Field relaxation in an Al₂O₃/TiO₂ nanolaminate capacitor

Problem

A planar capacitor contains 5 periods, each made of 2 nm of Al₂O₃ (index 1) and 20 nm of TiO₂ (index 2). The summed thicknesses are d₁ = 10 nm and d₂ = 100 nm. The stack is uncharged until t = 0, when an ideal source applies and holds V = 3 V. Find the time constant of the field relaxation, the Al₂O₃ field after 5 s, and the time at which this field reaches E* = 2.5 MV/cm.

Each layer is uniform and ohmic, with constant absolute permittivity ε₁ or ε₂ and conductivity σ₁ or σ₂. Interfaces and electrodes add no resistance. The model assigns to the layers the static relative permittivities of the bulk crystals along c, 11.614 for corundum (compiled value, Stokey 2021) and 170 for rutile (compiled value, Crystal data cards). The conductivities are assumed: σ₁ = 10⁻¹³ S/m and σ₂ = 10⁻⁹ S/m. All numerical results belong to this model.

Fields and currents count positive away from the positive electrode. Abbreviate

K = ε₁d₂ + ε₂d₁,  G = σ₁d₂ + σ₂d₁,  Δ = ε₂σ₁ − ε₁σ₂.

Wrong attempt

Finite conduction currents deposit no interface charge during the step, so ε₁E₁ = ε₂E₂ just after it. With E₁d₁ + E₂d₂ = V, the division is capacitive:

E₁(0) = ε₂V/K = 1.78 MV/cm,  E₂(0) = ε₁V/K.  (1)

In the steady state σ₁E₁ = σ₂E₂, and the division is resistive:

E₁(∞) = σ₂V/G = 3.00 MV/cm,  E₂(∞) = σ₁V/G.  (2)

The Al₂O₃ finally holds 99.9% of the voltage, so the attempt takes its dielectric relaxation time τ₁ as that of the stack:

τ = τ₁ = ε₁/σ₁ = 1030 s.  (3, wrong)

Joining the end values by

E₁(t) = E₁(∞) + [E₁(0) − E₁(∞)] exp(−t/τ)  (4)

gives the wrong answer E₁ = 1.79 MV/cm after 5 s.

The symptom

Let Q be the free charge per area on an interface crossed from material 1 to material 2 in the positive direction. Gauss's law and charge conservation require

Q = ε₂E₂ − ε₁E₁,  dQ/dt = σ₁E₁ − σ₂E₂.  (5)

By (1), (2) and (4), Q = (VΔ/G)[1 − exp(−t/τ)]. With τ = τ₁, its initial slope is

VΔ/(Gτ₁) = −2.99 × 10⁻⁵ A/m².

The conduction currents at the fields (1), however, deliver

σ₁E₁(0) − σ₂E₂(0) = VΔ/K = −0.0122 A/m².

The two differ by a factor of 406: the attempt violates charge conservation.

A limit exposes the fault without numbers. As σ₁ → 0, line (3) freezes the fields and Q, although the TiO₂ still carries the current density σ₂E₂(0), which must charge the interface.

The faulty line

The error is in (3). In a layer of material 1, the sum of conduction and displacement current densities is

J = σ₁E₁ + ε₁ dE₁/dt.  (6)

This equation gives relaxation with ε₁/σ₁ if J is held constant. The source holds V constant instead. A rise of E₁ then forces a fall of E₂, so both permittivities and both conductivities enter the rate.

Mended derivation

Differentiating the first equation of (5) and inserting the second shows that J is the same on both sides of an interface, and hence throughout the stack. All layers of one material start at the same field and obey the same equation, so they share one field. Thus

σ₁E₁ + ε₁ dE₁/dt = σ₂E₂ + ε₂ dE₂/dt.

For t > 0, insert E₂ = (V − E₁d₁)/d₂ and dE₂/dt = −(d₁/d₂) dE₁/dt, and multiply by d₂:

K dE₁/dt + G E₁ = σ₂V.

With the initial value (1), the solution is (4) with

τ = K/G = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁) = 2.53 s.  (7)

The fields end at E₁/E₂ = σ₂/σ₁. The initial slope of Q is now VΔ/(Gτ) = VΔ/K, as conservation demands.

With τ₂ = ε₂/σ₂, equation (7) is a weighted mean:

τ = wτ₁ + (1 − w)τ₂,  w = σ₁d₂/G = E₂(∞)d₂/V.

Each layer's time is weighted by the other material's share of the final voltage. Here w = 9.99 × 10⁻⁴, so the attempt chose the time with the smaller weight. For positive conductivities and thicknesses, 0 < w < 1, and τ equals a single-layer time only if τ₁ = τ₂. In that case Δ = 0, the divisions (1) and (2) coincide, and nothing relaxes.

Size of the error

Solving (4) for the time at which E₁ = E* gives

t* = τ ln{[E₁(∞) − E₁(0)]/[E₁(∞) − E*]} = 0.894 τ.

Correct, from (7): τ = 2.53 s, E₁(5 s) = 2.83 MV/cm, t* = 2.26 s.

Wrong, with τ₁: τ = 1030 s, E₁(5 s) = 1.79 MV/cm, t* = 919 s.

Wrong, with τ₂: τ = 1.51 s, E₁(5 s) = 2.95 MV/cm, t* = 1.35 s.

Taking the TiO₂ time makes τ and t* too short by 41%. Taking the Al₂O₃ time, as the attempt did, makes them too long by a factor of 406 and the field after 5 s too low by 37%. The attempt predicts that the Al₂O₃ stays below E* throughout a stress of 5 s, whereas the model's Al₂O₃ layers spend the last 2.74 s above it.

Solving (4) for t* amounts to finding where E₁(t) crosses the level E*, as plotted for the three time constants with the same stack and V = 3 V. All three curves rise from 1.78 to 3.00 MV/cm, so the end values cannot reveal the error: a wrong τ only shifts the curve along the logarithmic time axis. The correct curve crosses E* at 2.26 s, within the stress of 5 s, while the curve with τ₂ crosses too early, at 1.35 s, and the attempt's curve with τ₁ only at 919 s.

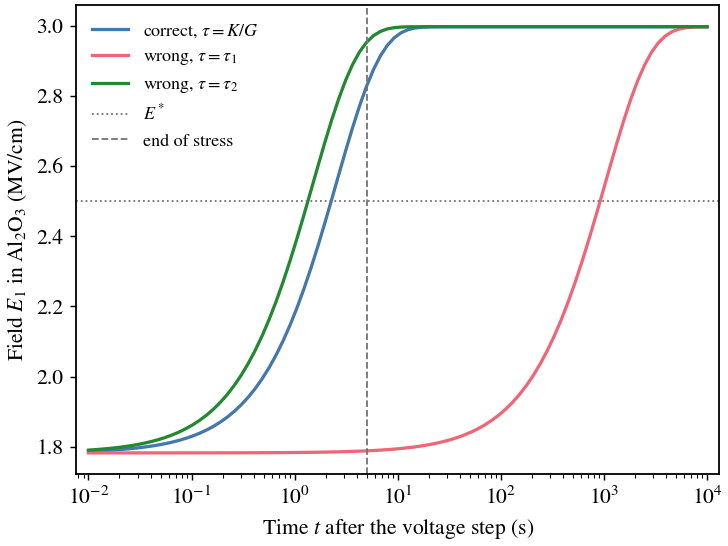

